LATTICE MATCHING OF A RECIPROCAL QUATERNARY: GaInAsSb ON InAs

1. The crystal and its two composition variables

In a zinc blende alloy A(x)B(1−x)C(y)D(1−y), atoms A and B share the cation sublattice, and atoms C and D share the anion sublattice. The number x is the fraction of cation sites that hold A. The number y is the fraction of anion sites that hold C. Both lie between 0 and 1, and both describe the grown solid, not the gas above it.

For Ga(x)In(1−x)As(y)Sb(1−y) the assignment is A = Ga, B = In, C = As, D = Sb.

The possible compositions fill a square in the (x, y) plane. Its corners are four binary compounds:

  AC at (1, 1)   GaAs
  AD at (1, 0)   GaSb
  BC at (0, 1)   InAs
  BD at (0, 0)   InSb

Their cubic lattice parameters are a_AC, a_AD, a_BC and a_BD. The substrate has the lattice parameter a_s, and the unstrained layer has a(x, y). All these lengths refer to one common temperature. The layer is lattice matched when

  a(x, y) = a_s.   (1)

Two premises fix the function a(x, y).

Premise 1. On each of the edges x = 0 and x = 1, the lattice parameter is linear in y (Vegard's law for the two ternaries).

Premise 2. At each fixed y, the lattice parameter is linear in x.

2. From the edges to the whole square

PREDICT: What are a(0, y) and a(1, y)? Write them down before reading on.

A linear function on an interval is fixed by its two end values. The edge x = 0 runs from BD at y = 0 to BC at y = 1, and the edge x = 1 runs from AD to AC. Hence

  a(0, y) = y a_BC + (1−y) a_BD,   (2)
  a(1, y) = y a_AC + (1−y) a_AD.   (3)

Now hold y fixed and move from one edge to the other. By premise 2,

  a(x, y) = (1−x) a(0, y) + x a(1, y).   (4)

Inserting (2) and (3) gives

  a(x, y) = xy a_AC + x(1−y) a_AD + (1−x)y a_BC + (1−x)(1−y) a_BD.   (5)

At each corner one weight equals 1 and the other three vanish, so (5) returns the four binary values. The four weights add up to

  x[y + (1−y)] + (1−x)[y + (1−y)] = 1.

3. Collecting powers of x and y

PREDICT: Formula (5) contains products of x and y. Which combination of the four lattice parameters multiplies xy once everything is expanded?

Expand the four terms one at a time:

  xy a_AC          = xy a_AC
  x(1−y) a_AD      = x a_AD − xy a_AD
  (1−x)y a_BC      = y a_BC − xy a_BC
  (1−x)(1−y) a_BD  = a_BD − x a_BD − y a_BD + xy a_BD

Adding them and collecting like terms gives

  a(x, y) = a_BD + p x + q y + k xy,   (6)

with the abbreviations

  p = a_AD − a_BD,
  q = a_BC − a_BD,
  k = a_AC − a_AD − a_BC + a_BD.   (7)

The coefficient k compares the pair AC + BD with the reciprocal pair AD + BC. Both pairs contain the same four atoms. If their lattice parameters have equal sums, k = 0 and a(x, y) is a plane over the square.

4. Solving for the matching curve

PREDICT: Insert (6) into the matching condition (1). Is the equation for x at given y linear or quadratic?

It is linear, because x occurs to the first power in each term that contains it:

  a_BD + p x + q y + k xy = a_s.

Move the terms without x to the right:

  x (p + k y) = a_s − a_BD − q y.   (8)

The factor on the left has a direct meaning. From (4), the coefficient of x at fixed y is

  S(y) = a(1, y) − a(0, y)
       = y (a_AC − a_BC) + (1−y)(a_AD − a_BD)
       = p + k y.   (9)

So S(y) is the change in lattice parameter when the cation sublattice goes from all B to all A at fixed y. If S(y) ≠ 0, division is allowed, and (8) has one solution:

  x = [a_s − a_BD − y(a_BC − a_BD)] / [a_AD − a_BD + y(a_AC − a_AD − a_BC + a_BD)].   (10)

This is the lattice-matching curve.

If S(y) = 0 at some y, equation (8) no longer contains x. Then each x matches when a_s = a(0, y), and no x matches otherwise.

5. Which part of the curve can be an alloy?

Formula (10) can return a number outside the interval from 0 to 1. Such a number is no composition.

PREDICT: State a test on a_s that decides whether x is a composition, without computing x.

Equation (2) shows that the numerator of (10) is a_s − a(0, y). With (9), the curve becomes

  x = [a_s − a(0, y)] / [a(1, y) − a(0, y)].   (11)

This is a lever rule: x is the fraction of the way from a(0, y) to a(1, y) at which a_s lies. Therefore 0 ≤ x ≤ 1 holds if and only if a_s lies between the two edge values, ends included.

6. Slope and curvature

Suppose now that A gives a smaller lattice than B with either anion, and that C gives a smaller lattice than D with either cation:

  a_AC < a_BC,  a_AD < a_BD,  a_AC < a_AD,  a_BC < a_BD.   (12)

Define the change along the other direction, from all D to all C at fixed x:

  T(x) = a(x, 1) − a(x, 0)
       = x (a_AC − a_AD) + (1−x)(a_BC − a_BD)
       = q + k x.   (13)

Each of S(y) and T(x) is a weighted mean of two negative numbers, with non-negative weights that add up to 1. Thus S(y) < 0 and T(x) < 0 everywhere in the composition square, and the division that led to (10) is justified there.

PREDICT: If y rises, must x rise or fall to keep the match?

Along the curve a(x, y) stays constant, so

  S(y) dx + T(x) dy = 0,
  dx/dy = −T(x)/S(y) < 0.   (14)

More C shrinks the lattice, and less A expands it again. Hence x falls as y rises.

The shape of the curve follows from the product of the two changes:

  S(y) T(x) = (p + k y)(q + k x)
            = pq + k(p x + q y + k xy).

By (6), the last bracket equals a(x, y) − a_BD. On the matching curve this is a_s − a_BD, so

  S(y) T(x) = G,  G = pq + k(a_s − a_BD).   (15)

G is one constant for the whole curve. For k ≠ 0 and G ≠ 0, equation (15) describes a hyperbola whose asymptotes are parallel to the composition axes. For k = 0 and p ≠ 0, equation (8) describes a straight line.

Using T = G/S in (14), and then differentiating once more with dS/dy = k, gives

  dx/dy = −G/S(y)²,
  d²x/dy² = 2kG/S(y)³.   (16)

Inside the square G is positive, as a product of two negative numbers, and S³ is negative. The second derivative therefore has the sign opposite to that of k. For k < 0 the curve x(y) is convex, and it lies below the straight chord between any two of its points.

7. The substrate is one of the corners

An InAs substrate is the compound BC, so a_s = a_BC.

PREDICT: Name one point of the matching curve before calculating anything.

The point is x = 0, y = 1, because the layer there is InAs itself. To see this in the formula, set a_s = a_BC in the numerator of (10):

  a_BC − a_BD − y(a_BC − a_BD) = (1−y)(a_BC − a_BD).

Write the denominator in the form (9), and reverse the sign of numerator and denominator together:

  x = (1−y)(a_BD − a_BC) / [(1−y)(a_BD − a_AD) + y(a_BC − a_AC)].   (17)

At y = 1 the numerator vanishes while the denominator equals a_BC − a_AC > 0, so x = 0.

The other end of the curve depends on the order of the lattice parameters. Suppose that

  a_AC < a_BC < a_AD < a_BD.   (18)

This order implies all four inequalities in (12). It also gives a(0, y) ≥ a_BC, so the lever rule (11) yields x ≥ 0 for each y. The remaining condition x ≤ 1 requires a(1, y) ≤ a_BC:

  a_AD − y(a_AD − a_AC) ≤ a_BC.

Since a_AD − a_AC is positive, this becomes

  y ≥ y_1 = (a_AD − a_BC)/(a_AD − a_AC).   (19)

The order (18) places y_1 between 0 and 1. The matched alloys therefore run from the ternary AC(y_1)D(1−y_1) at x = 1 to the binary BC at y = 1.

8. What a composition error does

Let the intended point (x, y) be matched, and let the grown layer have the composition (x + δx, y + δy). Define the relative mismatch of the unstrained layer as

  f = (a_layer − a_s)/a_s.

PREDICT: How many terms does the change in a(x, y) contain?

Subtracting (6) at the two compositions gives

  a_s f = p δx + q δy + k[(x + δx)(y + δy) − xy]
        = (p + k y) δx + (q + k x) δy + k δx δy
        = S(y) δx + T(x) δy + k δx δy.   (20)

There are three terms and no remainder, because a(x, y) has no higher powers.

For a cation error alone, δy = 0 and f = S(y) δx/a_s. To cancel this error through the anions, set f = 0 in (20) and solve for δy:

  δy = −S(y) δx / [T(x) + k δx].   (21)

Here the denominator equals T(x + δx), which is negative as long as x + δx is a composition. Since S is negative too, δy has the sign opposite to that of δx.

9. Numerical illustration: a model GaInAsSb layer on InAs

The model uses four assumed lattice parameters at one common temperature:

  GaAs   a_AC = 5.65 Å
  GaSb   a_AD = 6.10 Å
  InAs   a_BC = 6.06 Å
  InSb   a_BD = 6.48 Å

They satisfy the order (18). The results below belong to this model. The substrate is InAs, so a_s = 6.06 Å. The chosen arsenic fraction is y = 0.20.

PREDICT: Is this arsenic fraction allowed, and is the matched layer rich in gallium or in indium?

First find the allowed range. Equation (19) gives

  y_1 = 0.0889.

The chosen y lies above y_1, so a matched composition exists.

Next evaluate the numerator and denominator of (10):

  k = −0.0300 Å
  numerator   = −0.336 Å
  denominator = S(y) = −0.386 Å

Their ratio is the gallium fraction:

  x = 0.870.

The indium fraction is 1 − x = 0.130, so the matched layer is rich in gallium.

Both edge values fall as the arsenic fraction rises, and a(1, y) drops below the substrate value at y_1 = 0.0889. The plot shows a(0, y) and a(1, y) against y for the four fixed binary lattice parameters of the model, together with the level a_s. At y = 0.20 this level lies between the edges and much closer to a(1, y), which by the lever rule (11) means a large gallium fraction.

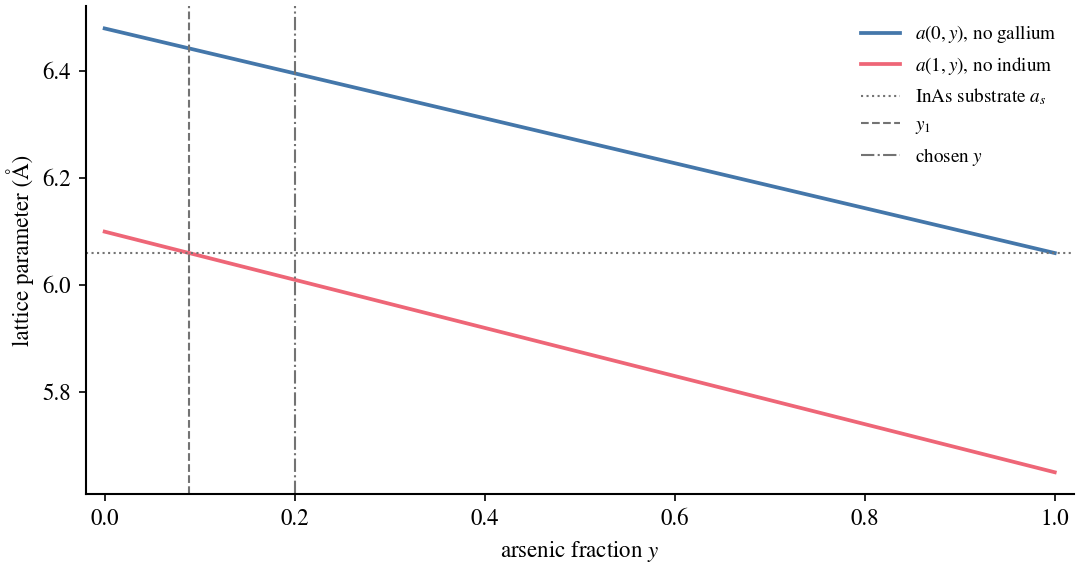

Check the result by inserting x and y into (5). The layer has a = 6.060 Å, which is the substrate value.

The coefficient k is negative, so the curve must lie below its end-to-end chord. That chord joins (x, y) = (1, y_1) to (0, 1), and at the chosen y it gives

  x_chord = (1−y)/(1−y_1) = 0.878.

This exceeds the matched x, as the curvature result requires.

Finally, let the layer contain too much gallium by δx = 0.01, with y unchanged. The mismatch is

  f = S(y) δx/a_s = −6.37 × 10⁻⁴.

The negative sign means that the unstrained layer is smaller than the substrate. By (21), the match returns when the arsenic fraction changes by

  δy = −0.00865.

For the model layer with y = 0.20, the lattice-matched gallium fraction on InAs is x = 0.870.